Step response of a DRAM wordline: how the delay answers to a change

A wordline is charged through its own resistance, so cells far from the driver receive their gate voltage later than cells near it. We derive this delay for a uniform line and then ask how it responds when one property of the line or of its drive is changed.

The line and its step response

The line runs from x = 0 to x = L and has total resistance R and total capacitance C. Both are spread uniformly along it and are independent of voltage. The model has no inductance and no leakage, and every conductor to which the line couples (channels, bitlines, neighbouring wordlines) stays at a fixed potential. The voltage V(x,t) is measured from the standby level and is zero at first. At t = 0 an ideal source raises the end x = 0 to V₀ and holds it there. The end x = L is open.

Ohm's law gives the current I = −(L/R) ∂V/∂x, and conservation of charge gives (C/L) ∂V/∂t = −∂I/∂x. With ξ = x/L, θ = t/(RC) and u = V/V₀, these combine to a diffusion equation,

∂u/∂θ = ∂²u/∂ξ²,   (1)

with u = 1 at ξ = 0, ∂u/∂ξ = 0 at ξ = 1, and u = 0 at θ = 0.

The difference u(ξ,θ+δ) − u(ξ,θ), for any δ > 0, obeys the same equation with homogeneous boundary conditions and starts non-negative. By the maximum principle it stays so, and the voltage at each point rises monotonically. Equation (1) then makes the curvature of u non-negative. Since the slope is zero at ξ = 1, it is nowhere positive, and the far end is the last point to reach any given level.

The deficit 1 − u vanishes at ξ = 0 and has zero slope at ξ = 1. Its modes are therefore sin(kₙξ) exp(−kₙ²θ), with kₙ = (2n+1)π/2 and n = 0, 1, 2, … The sines are orthogonal on the interval from 0 to 1, and the square of each integrates to 1/2. The initial deficit is 1, so the coefficient of mode n is 2∫₀¹ sin(kₙξ) dξ = 2/kₙ. At the far end sin kₙ = (−1)ⁿ, which gives

V(L,t)/V₀ = 1 − (4/π) Σₙ [(−1)ⁿ/(2n+1)] exp[−(2n+1)²π²t/(4RC)].   (2)

Let t_f be the time at which the slowest point of the line reaches fV₀, and write t₅₀ and t₉₀ for f = 1/2 and f = 9/10. Solving (2) numerically yields

t₅₀ = 0.3787 RC,   t₉₀ = 1.031 RC.   (3)

The slowest mode has the time constant τ = 4RC/π². Keeping this mode alone gives

t_f ≈ τ ln[4/(π(1 − f))].   (4)

The terms of (2) alternate in sign and decrease in size, so the error in V is smaller than the first term omitted. The ratio of that term to the one kept is (1/3) exp(−8t/τ), which is 1.9 × 10⁻⁴ at t₅₀ and falls at later times.

The reference line

Consider a model of a titanium nitride wordline in a vertical-channel 4F² array. Each cell occupies a square of side 2F, so a line serving N cells has length L = 2FN. The line is a bar of width w, height h and resistivity ρ. Its capacitance per cell has two parts. The part c₁ belongs to the side faces, which gate the vertical channels and face the neighbouring lines, and is taken proportional to h. The part c₀ belongs to the top and bottom faces and is taken independent of h. Then

R = 2FNρ/(wh),   C = N(c₀ + c₁),   RC = 2FρN²(c₀ + c₁)/(wh).   (5)

All the parameters are assumed values, and the times that follow are those of the model: F = 15 nm, N = 1024, w = 8 nm, h = 40 nm, ρ = 1.5 × 10⁻⁶ Ω m, c₁ = 0.03 fF and c₀ = 0.01 fF. They give L = 30.7 μm, R = 144 kΩ, C = 41.0 fF and RC = 5.90 ns. Hence τ = 2.39 ns, t₅₀ = 2.23 ns and t₉₀ = 6.08 ns.

The question

Starting each time from the reference line, in which direction and by what factor do t₅₀ and t₉₀ change under each of the following?

(a) The resistivity is divided by η = 1.25.
(b) The height is multiplied by the same η.
(c) The number of cells is doubled at fixed pitch.
(d) Both ends are driven by the same ideal step.
(e) The step is raised to gV₀, with g = 1.2, while the levels to be reached remain V₀/2 and 9V₀/10.
(f) A driver resistance, assumed to be R_d = 30 kΩ, is placed between the source and the line.

Prediction by reasoning

Equation (1) and its boundary conditions contain no parameter. A change that leaves them intact therefore rescales the time axis and multiplies t₅₀ and t₉₀ by one common factor, the factor by which RC changes. Changes (a) to (c) are of this kind, and symmetry will reduce (d) to it. Change (e) moves the crossing point along the curve, and change (f) alters a boundary condition, so in these two cases the factors for t₅₀ and t₉₀ may differ.

(a) The same charge flows through a smaller resistance. Both times fall by the factor 1/η = 0.800.

(b) The resistance falls as much as in (a), but the side faces grow. For the share of the capacitance that is proportional to h, the two effects cancel in the product RC. The gain comes from the remaining share, φ = c₀/(c₀ + c₁) = 0.25. Thus d ln t_f/d ln h = −φ at the reference point. Holding this slope constant over the change predicts a modest fall, by the factor η^(−φ) = 0.946.

(c) Twice the charge has to pass through twice the resistance. Both times rise by a factor of 4.

(d) The voltage is symmetric about the midpoint, so no current crosses it. Each half behaves as an open-ended line of resistance R/2 and capacitance C/2, and the midpoint becomes the slowest point. Both times fall to 1/4 of their reference values.

(e) The equation is linear, so the whole waveform is multiplied by g. The level fV₀ is now the fraction f/g of the final voltage, and the relative deficit has to decay to 1 − f/g instead of 1 − f. By (4) the deficit shrinks by a factor e in each interval τ, so the time changes by

Δt_f ≈ −τ ln[(1 − f/g)/(1 − f)].   (6)

The argument of the logarithm is 1.17 for the lower level and 2.50 for the upper one. Both times fall, and t₉₀ falls by the larger fraction: the predicted factors are 0.835 for t₅₀ and 0.640 for t₉₀.

(f) The charging current drops a voltage across the driver, so the near end stays below V₀ and the line is slower. To estimate the size, put a = R_d/R, here 0.208. The condition V₀ − V(0,t) = R_d I(0,t) becomes

1 − u = −a ∂u/∂ξ at ξ = 0.   (7)

Define the mean delay m(ξ) = ∫₀^∞ (1 − u) dθ, the area between the response and its final value. Integrating (1) over all time gives m″ = −1, where primes denote derivatives with respect to ξ. The boundary conditions give m′(1) = 0 and m(0) = a m′(0). The solution is m = a + ξ − ξ²/2, and the mean delay of the far end, in units of time, is

t_mean = RC(1/2 + a) = RC/2 + R_d C.   (8)

A resistance in the driver counts twice as much as the same resistance spread along the line, because all the charge passes through it. If the waveform were stretched without a change of shape, each crossing time would grow in proportion to this area. The prediction is a rise of both times by the factor 1 + 2a = 1.417.

Calculation

For (a), (b) and (c) we insert the changed parameters in (5) and apply (3). In (a) the resistance is 115 kΩ and the capacitance is unchanged. In (b) the resistance is again 115 kΩ, but the capacitance rises to 48.6 fF. The factor on both times is

(c₀ + ηc₁)/[η(c₀ + c₁)] = 1 − φ + φ/η = 0.950.   (9)

The gain is a little smaller than predicted, because the share of the capacitance that is independent of height shrinks as the line grows taller. As η → ∞ the factor (9) tends to 1 − φ = 0.75, which bounds what height can achieve in this model. In (c) the resistance is 288 kΩ and the capacitance is 81.9 fF.

For (d) the deficit vanishes at both ends, so its modes are sin(jπξ) exp(−j²π²θ), with j a positive integer. The coefficients 2∫₀¹ sin(jπξ) dξ equal 4/(jπ) for odd j and zero for even j. With j = 2n + 1, the midpoint voltage is

V(L/2,t)/V₀ = 1 − (4/π) Σₙ [(−1)ⁿ/(2n+1)] exp[−(2n+1)²π²t/(RC)].   (10)

This is (2) with RC replaced by RC/4, as the symmetry argument required.

For (e) we set the full series (2) equal to f/g. The times shorten by 0.370 ns and 2.19 ns. At the lower level, where the higher modes have had less time to decay, the single-mode estimate (6) misses the saving by 1.1 ps.

For (f) the modes of the deficit that have zero slope at the far end are cos[qₙ(1 − ξ)] exp(−qₙ²θ). Condition (7) requires

a qₙ tan qₙ = 1,   (11)

which has one root between nπ and nπ + π/2 for each n. The modes belong to a Sturm–Liouville problem and are orthogonal. The integral of a mode over the line is (sin qₙ)/qₙ, and the integral of its square is (2qₙ + sin 2qₙ)/(4qₙ). Their quotient is the expansion coefficient Aₙ, so that

V(L,t)/V₀ = 1 − Σₙ Aₙ exp(−qₙ²t/(RC)),   Aₙ = 4 sin qₙ/(2qₙ + sin 2qₙ).   (12)

As a → 0 the roots tend to kₙ and (12) returns to (2). For the assumed driver, q₀ = 1.305 and A₀ = 1.238, and the slowest time constant grows from 2.39 ns to 3.46 ns. The crossing times in the table are found from the first four modes. In the last two columns the first factor refers to t₅₀ and the second to t₉₀.

Change | t₅₀ (ns) | t₉₀ (ns) | Predicted factors | Calculated factors
Reference | 2.23 | 6.08 | 1, 1 | 1, 1
(a) Lower resistivity | 1.79 | 4.87 | 0.800, 0.800 | 0.800, 0.800
(b) Taller line | 2.12 | 5.78 | 0.946, 0.946 | 0.950, 0.950
(c) Twice the cells | 8.94 | 24.3 | 4, 4 | 4.000, 4.000
(d) Both ends driven | 0.558 | 1.52 | 1/4, 1/4 | 0.250, 0.250
(e) Higher step | 1.86 | 3.89 | 0.835, 0.640 | 0.835, 0.640
(f) Driver resistance | 3.14 | 8.71 | 1.417, 1.417 | 1.405, 1.432

In (f) the prediction holds to within 2 percent, but it is too high for t₅₀ and too low for t₉₀, so the waveform has changed shape. The two limits of (12) show the direction of this change. For a = 0, equations (3) and (8) give t₅₀/t_mean = 0.757 and t₉₀/t_mean = 2.06. For a → ∞, equation (11) gives q₀² → 1/a, while A₀ → 1 and the other coefficients vanish. The response becomes 1 − exp[−t/(R_d C)], for which the two ratios are ln 2 = 0.693 and ln 10 = 2.30. Between the limits the first ratio falls and the second rises, and the departures in the table have these same signs.

The plot below shows the voltage at the slowest point against time for the reference line and for each change except (b), which would lie between the reference and (a); the curves cross the two horizontal lines at the times t₅₀ and t₉₀ of the table. On the logarithmic time axis, changes (a), (c) and (d) slide the reference curve sideways without altering its shape. The higher step (e) instead stretches it vertically by g = 1.2, which advances the upper crossing more than the lower one, while the driver (f), with a = 0.208, delays the curve and changes its shape only slightly.

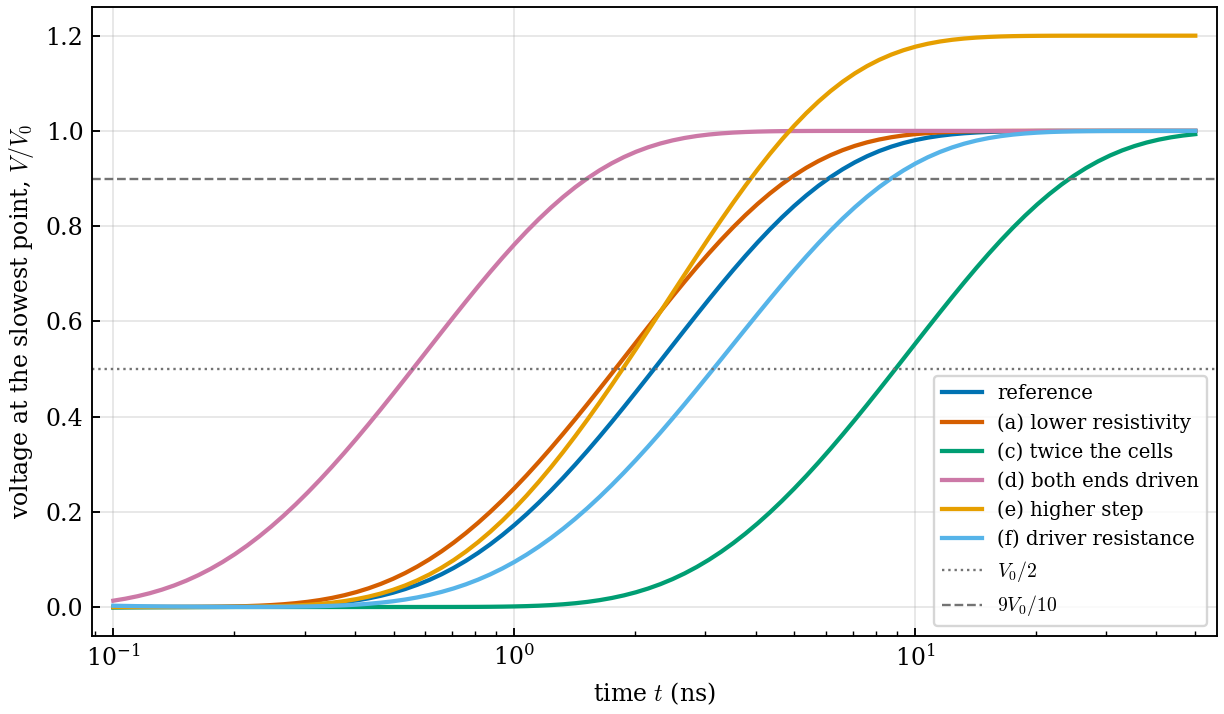

Combining the changes

With an ideal source, each crossing time is the product of RC, a factor of 1 or 1/4 for the number of driven ends, and a function of f/g. Together with (5), this means that the calculated factors for (a) to (e) multiply when the changes are made together.

The factor for (f) does not combine in this way, because a depends on the resistance that the driver feeds. If each end has its own driver of resistance R_d, applying (8) to one half of the line gives t_mean = RC/8 + R_d C/2. Relative to one such driver at one end, the mean delay is multiplied by (1 + 4a)/(4 + 8a) = 0.324. This factor rises from 1/4 at a = 0 towards 1/2 as a → ∞: a second driver divides the line's own contribution to the mean delay by four and the driver's contribution by two.